Width of an intermediate oxide field

A metal M forms solids MO_i, where the label i is the number of oxygen atoms per metal atom and i = 0 denotes the metal itself. The following premises hold throughout. Each solid has a fixed composition, the solids do not dissolve in one another, and their molar Gibbs energies depend neither on pressure nor on the size of the sample. They are in equilibrium at temperature T with a reservoir of ideal gas in which O₂ has the partial pressure p.

Molar quantities of a solid are counted per mole of M atoms. A compound with k metal atoms in its formula therefore enters with 1/k of its Gibbs energy per mole of formula units. The symbol g_i denotes the standard Gibbs energy of the formation reaction

M + (i/2) O₂ → MO_i,

with the pure solid metal and O₂ at the standard pressure p° as references, so that g_0 = 0. R is the gas constant. The field of a solid is the interval of ln p in which it is the stable solid at a given T, and a predominance diagram is the map of these fields in the plane of T and ln p.

Problem 1. The boundary between two solids

Find the quantity that decides which solid is stable at given T and p. Use it to find the pressure p_xy at which MO_x and MO_y, with x < y, are in equilibrium with each other, and decide which of the two is favoured on each side.

Solution. Measured from its standard value, the chemical potential of O₂ is RT ln(p/p°). Per mole of O atoms it is half of this:

μ = (RT/2) ln(p/p°).  (1)

Turning one mole of metal into MO_i takes i moles of O atoms from the reservoir. The Gibbs energy of solid and reservoir together changes by

ω_i = g_i − iμ.  (2)

If the metal is shared among several solids, the change is the mean of their ω_i, weighted by the fractions of the metal that they hold. A weighted mean cannot lie below its smallest term, so the stable solid is the one with the lowest ω_i.

For two solids, equation (2) gives

ω_x − ω_y = (y − x)(μ − μ_xy), with μ_xy = (g_y − g_x)/(y − x).  (3)

They are in equilibrium when μ = μ_xy, which by equation (1) means

RT ln(p_xy/p°) = 2(g_y − g_x)/(y − x).  (4)

Since y − x is positive, MO_y is favoured for p > p_xy and MO_x for p < p_xy. In a plot of g_i against i, the boundary value μ_xy is the slope of the chord that joins the two solids.

Problem 2. The disproportionation energy

Take three solids with x < y < z. Balance the reaction in which MO_y splits into MO_x and MO_z without exchanging oxygen with the gas, and find its Gibbs energy D per mole of M. Show that D is unchanged when every g_i is replaced by g_i + A + Bi, where A and B are the same for all solids.

Solution. Conservation of the metal gives the reaction the form

MO_y → f MO_x + (1 − f) MO_z.

Conservation of oxygen requires fx + (1 − f)z = y, so that

f = (z − y)/(z − x), 1 − f = (y − x)/(z − x).

Both fractions lie between 0 and 1. The Gibbs energy of the reaction is

D = f g_x + (1 − f) g_z − g_y = [(z − y)g_x + (y − x)g_z]/(z − x) − g_y.  (5)

With this sign convention, D is positive when MO_y lies below the mixture of its neighbours that has the same overall composition. In the plot of g_i against i, D is the vertical distance from the point of MO_y up to the chord between MO_x and MO_z.

The replacement adds to D the amount

A[f + (1 − f) − 1] + B[fx + (1 − f)z − y].

The first bracket vanishes by the metal balance and the second by the oxygen balance. Hence D does not depend on the reference states of metal and oxygen. The particular choice A = 0, B = −μ turns g_i into ω_i, and so at every oxygen pressure

D = f ω_x + (1 − f) ω_z − ω_y.  (6)

Problem 3. The width of the field

Let MO_x, MO_y and MO_z be the solids that compete. Express W = ln(p_yz/p_xy) through D, and discuss the cases D > 0, D = 0 and D < 0.

Solution. By Problem 1, MO_y is favoured over MO_x for p > p_xy and over MO_z for p < p_yz. Its field is the interval in which both inequalities hold. Subtract the two chord slopes and bring them to a common denominator:

μ_yz − μ_xy = (g_z − g_y)/(z − y) − (g_y − g_x)/(y − x)
= [(z − y)g_x + (y − x)g_z − (z − x)g_y]/[(y − x)(z − y)].

By equation (5) the numerator equals (z − x)D. By equation (1) the left side equals RTW/2. Therefore

W = ln(p_yz/p_xy) = 2D(z − x)/[RT(y − x)(z − y)].  (7)

It is useful to collect the compositions in one positive factor:

W = CD/(RT), with C = 2(z − x)/[(y − x)(z − y)] = 2/(y − x) + 2/(z − y).  (8)

The width in decades of pressure is W/ln 10. At fixed D and T, the field widens as either neighbour approaches MO_y in composition.

For D > 0 we have p_xy < p_yz, and rising pressure takes the system through MO_x, MO_y and MO_z in turn.

For D = 0 the two boundaries coincide and the field vanishes. At the common pressure ω_x = ω_y = ω_z, so the three solids coexist.

For D < 0 the boundaries are in reverse order, and no pressure satisfies both inequalities. Equation (6) confirms this: a weighted mean of ω_x and ω_z lies below ω_y, so at least one of the two does. The system passes directly from MO_x to MO_z, and equation (7) then relates two metastable equilibria.

The replacement of Problem 2 adds B to every chord slope. An error in the oxygen reference of the g_i thus shifts both boundaries by 2B/(RT) in ln p and leaves W unchanged.

Problem 4. The depth and position of the field

For D > 0, define the margin of stability of MO_y as the smaller of ω_x − ω_y and ω_z − ω_y. Find its greatest value and the pressure at which it is reached. Find the distance from this pressure to each boundary.

Solution. Equation (3), applied to each pair, gives

ω_x − ω_y = (y − x)(μ − μ_xy),
ω_z − ω_y = (z − y)(μ_yz − μ).

The first difference rises with μ and the second falls. The smaller of the two is therefore greatest where they are equal, that is, where ω_x = ω_z. This is the pressure p_xz of the metastable equilibrium between the two neighbours. Putting ω_x = ω_z into equation (6) shows that both differences equal D there. The greatest margin is thus D itself.

Setting each difference equal to D at μ = μ_xz and using equation (1) gives

ln(p_xz/p_xy) = 2D/[RT(y − x)], ln(p_yz/p_xz) = 2D/[RT(z − y)].  (9)

These relations follow from equations (3) and (6) for either sign of D, and their sum reproduces equation (8). The pressure p_xz does not involve g_y. Lowering g_y therefore opens the field on both sides of a fixed pressure, and the boundary with the neighbour closer in composition moves farther.

Problem 5. A further oxide

Add a solid MO_w with y < w < z, which lies below the mixture of MO_y and MO_z by D_w per mole of M. How does it change the field of MO_y? Generalise to any number of solids.

Solution. Apply the first of equations (9) to the triple y, w, z:

ln(p_yz/p_yw) = 2D_w/[RT(w − y)].

If D_w ≤ 0, then p_yw ≥ p_yz, and the field of MO_y is unchanged. If D_w > 0, the upper boundary moves down to p_yw and the width becomes

W′ = W − 2D_w/[RT(w − y)].  (10)

The field vanishes when D_w reaches C(w − y)D/2, where C and D belong to the original triple.

With any number of solids, MO_y must be favoured over each of the others. Its lower boundary is the largest p_xy among all x < y, and its upper boundary is the smallest p_yz among all z > y. Its width is consequently the smallest value that equation (7) takes over all pairs x, z, provided that this value is positive. The pair that gives the smallest value defines the neighbours to be used in D.

Problem 6. Dependence on temperature

Let D_S = −dD/dT and D_H = D + TD_S be the entropy and enthalpy of the disproportionation. Find dW/dT for a fixed pair of neighbours. For constant D_H and D_S, find when the field closes.

Solution. Differentiating equation (8) gives

dW/dT = (C/R)(−D_S/T − D/T²) = −CD_H/(RT²).  (11)

The field narrows on heating if D_H is positive and widens if D_H is negative. For constant D_H and D_S,

W = (C/R)(D_H/T − D_S),  (12)

which is a straight line in 1/T. If D_H and D_S have the same sign, W vanishes at the temperature T₀ = D_H/D_S. By equations (9), the three lines p_xy(T), p_yz(T) and p_xz(T) meet there in the predominance diagram. The field exists below T₀ if both quantities are positive and above T₀ if both are negative. For D_H > 0 and D_S < 0 it is open at every temperature at which the premises hold, and for D_H < 0 and D_S > 0 it is absent.

Problem 7. The field in a volatility diagram

A volatility diagram shows the logarithm of the equilibrium pressure of a vapour species against ln p. For an ideal vapour species MO_n with partial pressure p_v, find the slope over the solid MO_i and the total change across the field of MO_y.

Solution. Let μ_M be the chemical potential of the metal, measured from the pure solid metal. Equilibrium with MO_i requires μ_M + iμ = g_i, so μ_M = ω_i. Let g_v be the standard Gibbs energy of formation of the vapour species from the same references as the solids. Its equilibrium condition is

g_v + RT ln(p_v/p°) = μ_M + nμ = g_i + (n − i)μ.

With equation (1), the slope is

d ln p_v/d ln p = (n − i)/2.  (13)

The curve is continuous at each boundary, because the two solids have equal ω there. Across the field of MO_y it is a straight segment, along which ln p_v changes by

Δ ln p_v = (n − y)W/2.  (14)

For metal atoms, n = 0, the vapour pressure falls by the factor exp(yW/2) from the lower boundary to the upper one.

Problem 8. Cu₂O between Cu and CuO

Consider a model of the oxidation of copper that consists of the three solids Cu, Cu₂O and CuO. Its enthalpies and entropies of formation are assumed parameters, taken as independent of temperature. Per mole of formula units they are −170 kJ/mol and −75 J/(mol K) for Cu₂O, and −150 kJ/mol and −85 J/(mol K) for CuO. All numerical results below are those of this model. Take T = 1100 K and p° = 100 kPa.

(a) Find D and the width of the Cu₂O field.
(b) Locate the field, and find the stable solid at p = 10 Pa.
(c) Find the width at 900 K, and decide whether the field closes at any temperature.
(d) At 1100 K, find the effect of lowering the Gibbs energy of Cu₂O by 1 kJ per mole of Cu.
(e) Find how far the pressure of Cu vapour falls across the field at 1100 K.

Solution. (a) The compositions are x = 0, y = 1/2 and z = 1, so f = 1/2 and C = 8. Per mole of Cu the disproportionation reads

½ Cu₂O → ½ Cu + ½ CuO,

and equations (5) and (8) become

D = g_z/2 − g_y, W = 8D/(RT).  (15)

Each Gibbs energy of formation is the enthalpy minus T times the entropy, and that of Cu₂O is halved to refer it to one mole of Cu. This gives g_y = −43.75 kJ/mol and g_z = −56.50 kJ/mol, hence D = 15.5 kJ/mol. Since D is positive, Cu₂O has a field. With RT = 9.146 kJ/mol its width is W = 13.56, or 5.89 decades, and the ratio of the boundary pressures is 7.73 × 10⁵.

(b) Equation (4) gives the boundaries separately:

Cu/Cu₂O: p_xy = p° exp[4g_y/(RT)] = 4.90 × 10⁻⁴ Pa,
Cu₂O/CuO: p_yz = p° exp[4(g_z − g_y)/(RT)] = 379 Pa.

Their ratio is the one found in (a). Because y − x = z − y, the two distances in equations (9) are equal. The margin of stability therefore peaks at the geometric mean of the boundaries, p_xz = 0.431 Pa.

The pressure 10 Pa lies between the boundaries, so Cu₂O is stable. Equation (2) confirms it: ω is zero for Cu, −22.7 kJ/mol for Cu₂O and −14.4 kJ/mol for CuO, and the value for Cu₂O is the lowest.

The comparison of the ω_i from equation (2) extends to other pressures in the plot, where at T = 1100 K each solid gives a straight line against the logarithm of p and the lowest line marks the stable one. The Cu₂O line is lowest over the 5.89 decades between p_xy and p_yz. Its margin of stability is greatest at p_xz, where the lines of Cu and CuO cross and it lies D = 15.5 kJ/mol below both.

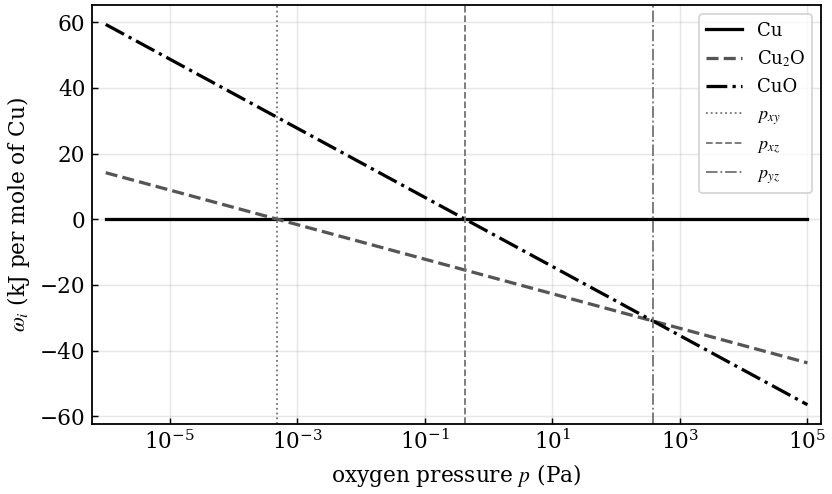

(c) The combination in equation (15), applied to the enthalpies and entropies, gives D_H = 10 kJ/mol and D_S = −5 J/(mol K). The first is positive and the second negative, so by Problem 6 the model's field does not close at any temperature. At 900 K, D has the smaller value 14.5 kJ/mol, while equation (12) gives the larger width of 6.73 decades. The width follows D/T, and its change with temperature has the sign opposite to D_H, as equation (11) requires.

(d) Lowering g_y by δ = 1 kJ/mol raises D by δ and leaves p_xz fixed. By equations (9), each boundary moves outward by 4δ/(RT) = 0.437 in ln p. The ratio p_yz/p_xy grows by the factor exp[8δ/(RT)] = 2.40.

(e) At the lower boundary the metal is present, so the Cu vapour has the pressure that it has over pure copper. Across the Cu₂O field, equation (13) with n = 0 gives the slope −1/4, and equation (14) gives

Δ ln p_v = −W/4 = −2D/(RT).

The exponent can be checked from the reaction Cu₂O → Cu + CuO, which involves two moles of Cu and has the standard Gibbs energy 2D. Where both oxides are present, its equilibrium requires μ_M + 2D = 0, so the activity of copper, exp[μ_M/(RT)], equals exp[−2D/(RT)] = 0.0337. Over the 5.89 decades of oxygen pressure in which the model's Cu₂O is stable at 1100 K, the pressure of Cu vapour thus falls by a factor of 29.7.